Collection time in an overdepleted planar diode

1. Premises and conventions

A semiconductor slab fills the region 0 < x < d. The face x = 0 carries a p⁺ contact and the face x = d an n⁺ contact. The bulk between them is n-type, so the junction lies at x = 0. The elementary charge is q > 0, and the static permittivity of the slab is ε = ε_r ε₀. An absorbed X-ray photon leaves electron–hole pairs at a depth x₀ at the time t = 0. The collection time of a carrier is the interval between its creation and its arrival at a contact.

The derivation rests on five premises, which set its range of validity.

(P1) The contacts are parallel conducting planes of zero thickness and unlimited lateral extent, and the permittivity between them is uniform.

(P2) The bulk contains a uniform, constant net density N of ionised donors. It is depleted throughout: apart from the signal carriers it holds no mobile charge.

(P3) The external circuit holds both contacts at fixed potentials, and the field at each instant is the electrostatic field of the charges present at that instant.

(P4) A carrier moves with its drift velocity, whose magnitude is a constant mobility times the local field strength. The mobility is μ_e for electrons and μ_h for holes. Diffusion, trapping, recombination and multiplication are left out of the model.

(P5) The signal carriers move as test charges. Their own fields, including the fields of the charges that they induce on the contacts, are left out of their equations of motion.

The electrostatic potential φ is zero at the p⁺ contact and equals V > 0 at the n⁺ contact. The bias V is therefore the whole potential drop across the bulk, the sum of the applied reverse voltage and the built-in voltage. The depletion voltage V_d is counted in the same way.

2. The field in the depleted slab

By (P1) and (P2) the potential depends on x alone, and Poisson's equation with its boundary conditions reads

d²φ/dx² = −qN/ε,   φ(0) = 0,   φ(d) = V.   (1)

Define the voltage

V_d = qNd²/(2ε),   (2)

so that the right-hand side of the differential equation is −2V_d/d². Two integrations give φ = −V_d x²/d² + Ax + B. The condition at x = 0 gives B = 0. The condition at x = d gives −V_d + Ad = V, so A = (V + V_d)/d and

φ(x) = (V + V_d) x/d − V_d x²/d².   (3)

The x component of the electric field is −dφ/dx. It is convenient to work with the quantity of opposite sign,

F(x) = dφ/dx = (V + V_d)/d − 2V_d x/d².   (4)

Where F is positive it is the field strength, and the field points towards the p⁺ contact. It falls linearly with depth, and its values at the two faces and in the middle are

F(0) = (V + V_d)/d,   F(d/2) = V/d,   F(d) = (V − V_d)/d.   (5)

For V < V_d, equation (4) would change sign inside the slab. The potential would then have a maximum there, which is a well for electrons, and electrons gathering in it would contradict (P2). For V = V_d the field just vanishes at the n⁺ contact. This identifies V_d as the depletion voltage. The diode is called overdepleted when V > V_d, and this inequality is assumed from here on. F is then positive over the closed interval 0 ≤ x ≤ d, so every electron drifts towards x = d and every hole towards x = 0.

The straight line (4), continued beyond the slab, reaches zero at

x* = d (V + V_d)/(2V_d).   (6)

Since V + V_d > 2V_d, this point lies behind the n⁺ contact: x* > d. In terms of it the field strength is

F(x) = (2V_d/d²)(x* − x).   (7)

3. Motion of an electron

An electron is driven against the field, so by (P4) and (P5) its position obeys

dx/dt = μ_e F(x) = (x* − x)/τ_e,   (8)

where (7) has been used and the time constant is

τ_e = d²/(2μ_e V_d) = ε/(qμ_e N).   (9)

The second form follows on inserting (2). It shows that τ_e depends on neither the bias nor the thickness. Undepleted material with N conduction electrons per unit volume has the resistivity ρ = 1/(qμ_e N), so τ_e = ερ, the dielectric relaxation time of that material.

Let s = x* − x be the distance of the electron from the zero of the field line. Equation (8) becomes ds/dt = −s/τ_e, with the solution s(t) = s(0) exp(−t/τ_e). For an electron that starts at x₀,

x(t) = x* − (x* − x₀) exp(−t/τ_e).   (10)

By (7) the field strength is proportional to s. The field at the moving electron and the speed v_e = μ_e F of the electron therefore decay with the same time constant:

v_e(t) = μ_e F(x₀) exp(−t/τ_e).   (11)

Setting v_e = μ_e F(x) in (11) and solving for t gives the time at which the electron passes a depth x between x₀ and d:

t(x) = τ_e ln[F(x₀)/F(x)].   (12)

The electron is collected at x = d. With F(x₀) from (4) and F(d) from (5), its collection time is

t_e(x₀) = τ_e ln[(V + V_d − 2V_d x₀/d)/(V − V_d)].   (13)

This time decreases as x₀ increases. It is zero for x₀ = d and greatest for x₀ = 0, where the electron has the whole thickness to cross.

4. Motion of a hole and the full crossing time

A hole moves along the field, towards smaller x:

dx/dt = −μ_h F(x) = −(x* − x)/τ_h,   τ_h = d²/(2μ_h V_d).   (14)

The distance s = x* − x now obeys ds/dt = +s/τ_h and grows as exp(t/τ_h). The position and the speed of the hole are

x(t) = x* − (x* − x₀) exp(t/τ_h),   v_h(t) = μ_h F(x₀) exp(t/τ_h).   (15)

The hole is collected at x = 0, when its speed has risen to μ_h F(0). Its collection time is thus τ_h ln[F(0)/F(x₀)], or

t_h(x₀) = τ_h ln[(V + V_d)/(V + V_d − 2V_d x₀/d)].   (16)

This time increases with x₀ and is greatest for x₀ = d.

Put x₀ = 0 in (13) and x₀ = d in (16). The two logarithms become identical. A carrier of either sign, with mobility μ and time constant τ = d²/(2μV_d), therefore crosses the full thickness in the time

t_c = [d²/(2μV_d)] ln[(V + V_d)/(V − V_d)],   V > V_d.   (17)

The direction of travel drops out because the crossing time is the sum of the times dx/(μF) spent in all the layers of the slab, and this sum does not depend on the order in which the layers are visited. By the monotonic behaviour of (13) and (16), t_c is also the upper bound on the collection time of that kind of carrier for any depth of absorption.

5. Dependence on bias and thickness

Introduce the ratio r = V_d/V, which lies between 0 and 1, and the time

t₀ = d²/(μV),   (18)

which a carrier would need to cross the slab in the uniform field V/d. The prefactor of (17) is t₀/(2r), and the argument of the logarithm is (1 + r)/(1 − r). Subtracting the power series of ln(1 − r) from that of ln(1 + r) cancels the even powers and doubles the odd ones. Hence

t_c = t₀ (artanh r)/r = t₀ (1 + r²/3 + r⁴/5 + …),   (19)

and the series converges for r < 1. Every term is positive, so the space charge lengthens the crossing compared with a uniform field at the same bias. As V_d/V tends to zero, t_c/t₀ tends to 1, and the leading correction is of second order in r.

Differentiating (17) at fixed V_d gives

dt_c/dV = τ [1/(V + V_d) − 1/(V − V_d)] = −d²/[μ(V² − V_d²)].   (20)

The derivative is negative, so raising the bias shortens the crossing throughout the overdepleted range. In the opposite direction, as V approaches V_d from above, the model's t_c grows logarithmically without bound. In that limit x* moves onto the n⁺ contact, and the trajectory (10) approaches the contact asymptotically.

Because t_c is monotonic in V, equation (17) can be inverted. Exponentiation gives (V + V_d)/(V − V_d) = exp(t_c/τ). Solving for V gives V/V_d = [exp(t_c/τ) + 1]/[exp(t_c/τ) − 1], so the bias needed for a prescribed crossing time is

V = V_d coth[t_c/(2τ)].   (21)

At fixed doping and mobility τ is independent of d, while V_d is proportional to d². Equation (21) then shows that the bias needed to keep a given crossing time grows as the square of the thickness.

6. The charge induced on the contacts

Consider a point charge Q at the depth x_c. Poisson's equation is linear, so the total potential is the potential (3) plus an addition ψ caused by Q. The donors are fixed by (P2) and the contact potentials by (P3). The part (3) therefore contributes a constant charge to each contact, and the whole signal comes from ψ, which vanishes on both contacts and satisfies

ε ∇²ψ = −Q δ(x − x_c) δ(y) δ(z).   (22)

Here y and z are lateral coordinates measured from the charge. Let Ψ(x) be the integral of ψ over the plane at depth x. Between two grounded planes ψ can be expanded in the functions sin(mπx/d) with m = 1, 2, …, and each component decays exponentially at large lateral distance, with the decay length d/(mπ). The lateral derivatives in (22) thus integrate to zero, leaving

ε d²Ψ/dx² = −Q δ(x − x_c),   Ψ(0) = Ψ(d) = 0.   (23)

The solution is linear on each side of x_c and continuous at x_c, where its slope jumps by −Q/ε. These conditions give

Ψ(x) = Q x (d − x_c)/(εd)   for x ≤ x_c,
Ψ(x) = Q x_c (d − x)/(εd)   for x ≥ x_c.   (24)

By Gauss's law the surface charge density on a conductor is ε times the field component along the normal that points out of the conductor. That normal is +x at the p⁺ contact and −x at the n⁺ contact. The total induced charges are therefore

Q_p = −ε dΨ/dx (at x = 0) = −Q (1 − x_c/d),
Q_n = +ε dΨ/dx (at x = d) = −Q x_c/d.   (25)

Their sum is −Q, wherever the charge is. When the charge moves, induced charge passes from one contact to the other through the external circuit. Count the current i as positive when it flows from the circuit into the n⁺ contact. Then

i = dQ_n/dt = −(Q/d) dx_c/dt.   (26)

This is the Shockley–Ramo relation for a weighting field of the uniform magnitude 1/d. The doping does not appear in it and affects the current through the velocity of the carrier.

Equation (26) refers to the whole contact plane. If that plane is divided without gaps into pixels held at one common potential, the boundary conditions are unchanged. The collection times are then the same, and (26) gives the sum of the currents of all the pixels.

7. The shape of the current pulse

An electron has Q = −q and dx_c/dt = v_e, and a hole has Q = +q and dx_c/dt = −v_h. Both give a positive current, equal to q/d times the speed. Inserting (11) and (15),

i_e(t) = [qμ_e F(x₀)/d] exp(−t/τ_e),   0 < t < t_e,   (27)

i_h(t) = [qμ_h F(x₀)/d] exp(+t/τ_h),   0 < t < t_h.   (28)

When a carrier reaches a contact, (25) shows that the charge induced there is equal and opposite to its own. The two cancel, and the current of that carrier drops to zero. Each pulse is thus a truncated exponential: falling for the electron, which moves into weaker field, and rising for the hole, which moves into stronger field.

The charge delivered follows from integrating (27) and (28). Equations (11) and (15) give the field strengths at the end points, and μ_e τ_e = μ_h τ_h = d²/(2V_d), so that

∫ i_e dt = [qd/(2V_d)] [F(x₀) − F(d)] = q (1 − x₀/d),
∫ i_h dt = [qd/(2V_d)] [F(0) − F(x₀)] = q x₀/d.   (29)

A pair delivers the total charge q, whatever its depth of creation. The depth fixes how this charge is shared between the two pulses and how long each lasts.

By (P5) the carriers move independently, and by the linearity of (22) their currents add. For n pairs created at the junction, x₀ = 0, the holes deliver no charge and the electrons give the whole signal:

i(t) = [nqμ_e (V + V_d)/d²] exp(−t/τ_e),   0 < t < t_c.   (30)

Just before the pulse ends, the current is nqμ_e (V − V_d)/d². The ratio of the initial to the final current is (V + V_d)/(V − V_d), the argument of the logarithm in (17). By (25) half of the charge nq has been delivered when the electrons pass x = d/2. From (5) and (12), this happens at

t_half = τ_e ln[(V + V_d)/V].   (31)

The second half takes τ_e ln[V/(V − V_d)]. This is longer than t_half, because V² > (V + V_d)(V − V_d).

For a p-type bulk with acceptor density N between the same contacts, the space charge in (1) changes sign and the junction lies at x = d. Repeating the integration gives the profile (4) with x replaced by d − x. The crossing time (17) is unchanged, while the electron current now rises and the hole current falls.

8. Numerical illustration

Take a model of a high-resistivity silicon X-ray sensor of thickness d = 500 µm, at the bias V = 150 V. The relative permittivity of silicon is ε_r = 11.7 (compiled value at 300 K, Ioffe Institute). The donor density N = 5 × 10¹¹ cm⁻³ and the constant electron mobility μ_e = 1400 cm²/(V s) are assumed parameters, so the results that follow belong to the model. A photon absorbed at the junction, x₀ = 0, is taken to leave n = 2000 pairs.

The assumed parameters correspond to an undepleted resistivity of ρ = 8920 Ω cm. Equations (2) and (9) give

V_d = 96.7 V,   τ_e = 9.24 ns.

The bias exceeds V_d, so the diode is overdepleted, with r = 0.644. The field strength falls from 4.93 kV/cm at the junction to 1.07 kV/cm at the n⁺ contact, a ratio of 4.62. By (17) the electrons cross the sensor in

t_c = 9.24 ns × ln(4.62) = 14.1 ns.

The uniform-field time (18) is t₀ = 11.9 ns, so the space charge lengthens the crossing by 19 percent. The table follows the electrons through the slab, with the field strength from (4), the time from (12) and the current from (30).

x/d     F (kV/cm)     t (ns)     i (nA)
0       4.93          0          44.3
1/4     3.97          2.01       35.6
1/2     3          4.59       26.9
3/4     2.03          8.19       18.2
1       1.07          14.1       9.57

The area under the pulse is nq = 3.20 × 10⁻¹⁶ C. The first half of this charge is delivered in t_half = 4.59 ns and the second half in a further 9.55 ns. To shorten the crossing to 10 ns, equation (21) requires the bias to be raised to 196 V.

Compared with the uniform-field time t₀, the crossing time t_c is longer at every bias, as the plot shows for d = 500 µm, μ_e = 1400 cm²/(V s) and V_d = 96.7 V. The two times approach each other at high bias, where the first correction in (19), t₀r²/3, accounts for nearly all of the difference. As V falls towards V_d, t_c rises steeply, while t₀ and the truncated series t₀(1 + r²/3) stay finite.

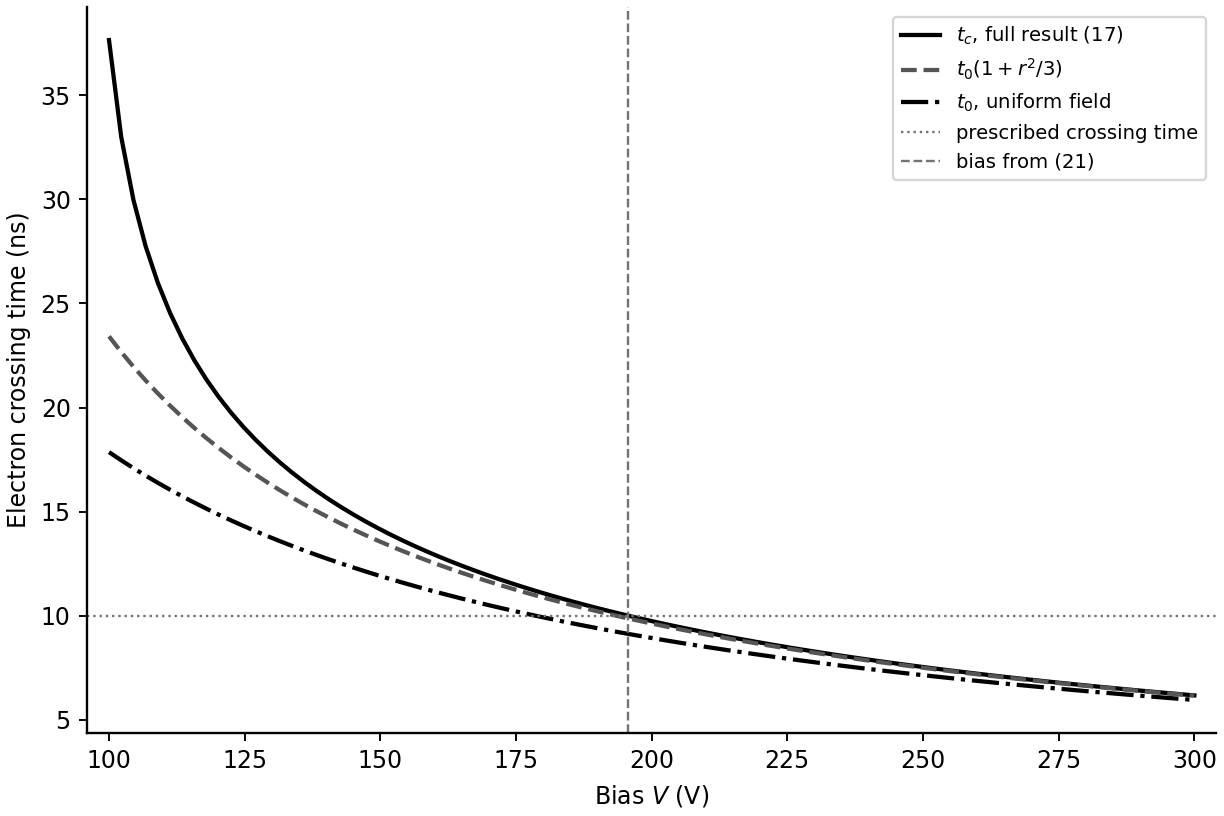

